# Does hotter silane gas grow silicon faster or slower?

**Question.** I grow silicon from SiH₄ in an ultrahigh-vacuum CVD reactor, with a SiH₄ partial pressure of 1 mTorr and the gas at 900 K. My model assumes a reactive sticking probability of 0.001 and a film density of 5 × 10²² Si atoms per cm³. If I heat the gas to 1000 K at the same pressure, do faster molecules mean faster growth? How does that compare with doubling the pressure, or with switching to Si₂H₆?

---

**Answer.** At fixed pressure and fixed sticking probability, heating the gas makes growth slower. The molecules do move faster, but there are fewer of them per volume, and the second effect wins.

## The growth rate

Take incoming molecules with a Maxwell velocity distribution at temperature $T$. Let $p=nk_BT$ be the pressure of the equilibrium gas with that distribution and density $n$. The flux onto the surface is

$$J=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv
=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}}.$$

A fraction $s$ of the impacts reacts, and each reaction leaves $a$ atoms in the film. With no loss of film atoms, a film of atomic density $N$ thickens at the rate $G$ given by $NG=saJ$:

$$G=\frac{s\,a\,p}{N\sqrt{2\pi mk_BT}}.$$

For SiH₄, $a=1$. Your conditions give $J=$ 2.07 × 10¹⁷ cm⁻² s⁻¹ and $G=$ 0.0413 nm/s in this model.

## Signs first

- **Double the pressure:** twice the density at the same speeds, so $G$ doubles.
- **Heat the gas at fixed $p$ and $s$:** density falls as $1/T$ and speed rises as $\sqrt T$, so $G\propto T^{-1/2}$ falls.
- **Heat it at fixed density and $s$:** the speed factor alone remains, so $G\propto T^{1/2}$ rises.
- **Heat gas and surface together at fixed $p$, with activated sticking:** let $s\propto e^{-E/k_BT}$. Then

$$\frac{d\ln G}{d\ln T}=\frac{E}{k_BT}-\frac12,$$

  so $G$ rises where $E>k_BT/2$. At 1000 K this threshold is 0.0431 eV. An assumed $E=$ 1 eV exceeds it, so growth speeds up over the whole interval.
- **Switch to Si₂H₆ at the same $p$, $T$ and assumed $s$:** if both Si atoms stay, $a$ doubles. The mass rises by less than a factor of 4, so $a/\sqrt m$ rises, and $G$ with it.

## Then sizes

Write $T_0$ and $T_1$ for the old and new temperatures, and $m_1$ and $m_2$ for the masses of SiH₄ and Si₂H₆. Each row changes your original conditions separately.

| Change | Factor in $G$ | Value | New $G$ (nm/s) |
|---|---|---|---|
| $p$ doubled | $2$ | 2 | 0.0826 |
| Hotter gas, fixed $p$, $s$ | $\sqrt{T_0/T_1}$ | 0.949 | 0.0392 |
| Hotter gas, fixed $n$, $s$ | $\sqrt{T_1/T_0}$ | 1.05 | 0.0436 |
| Hotter gas and surface, activated $s$, fixed $p$ | $\sqrt{T_0/T_1}\,e^{(E/k_B)(1/T_0-1/T_1)}$ | 3.44 | 0.142 |
| Si₂H₆ for SiH₄ | $2\sqrt{m_1/m_2}$ | 1.44 | 0.0594 |

Heating the gas alone at fixed pressure therefore costs 5.13 % of the growth rate. If the surface heats too, the activated sticking probability outweighs that loss and reverses the sign.

How large must the activation energy of sticking be before heating speeds up growth? The plot shows the factor in $G$ against $E$ when gas and surface are heated together from 900 K to 1000 K at fixed $p$, with the same sticking probability at $T_0$ for every $E$. The curve starts at the fixed-$s$ value of 0.949 for $E=0$ and crosses 1 at 0.0409 eV, so even weakly activated sticking is enough to make up for the lost flux.

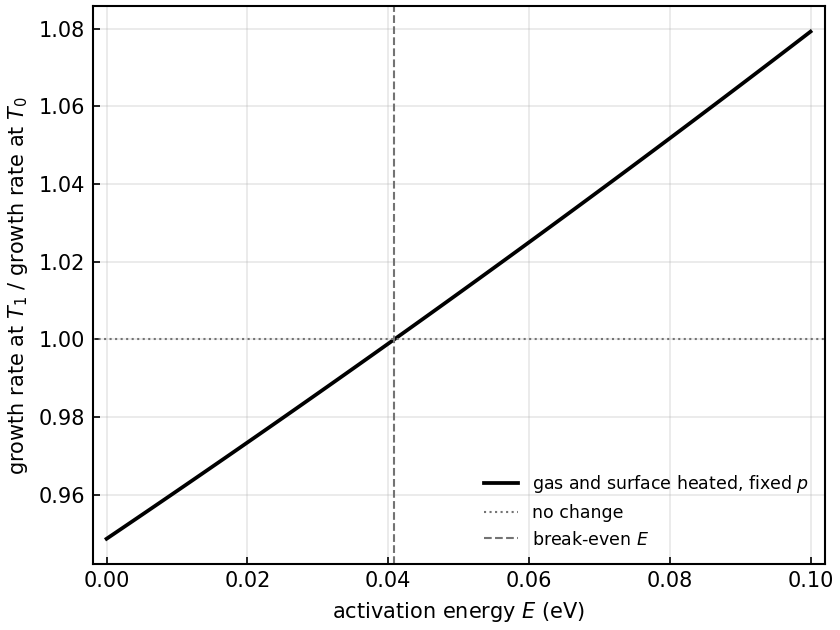

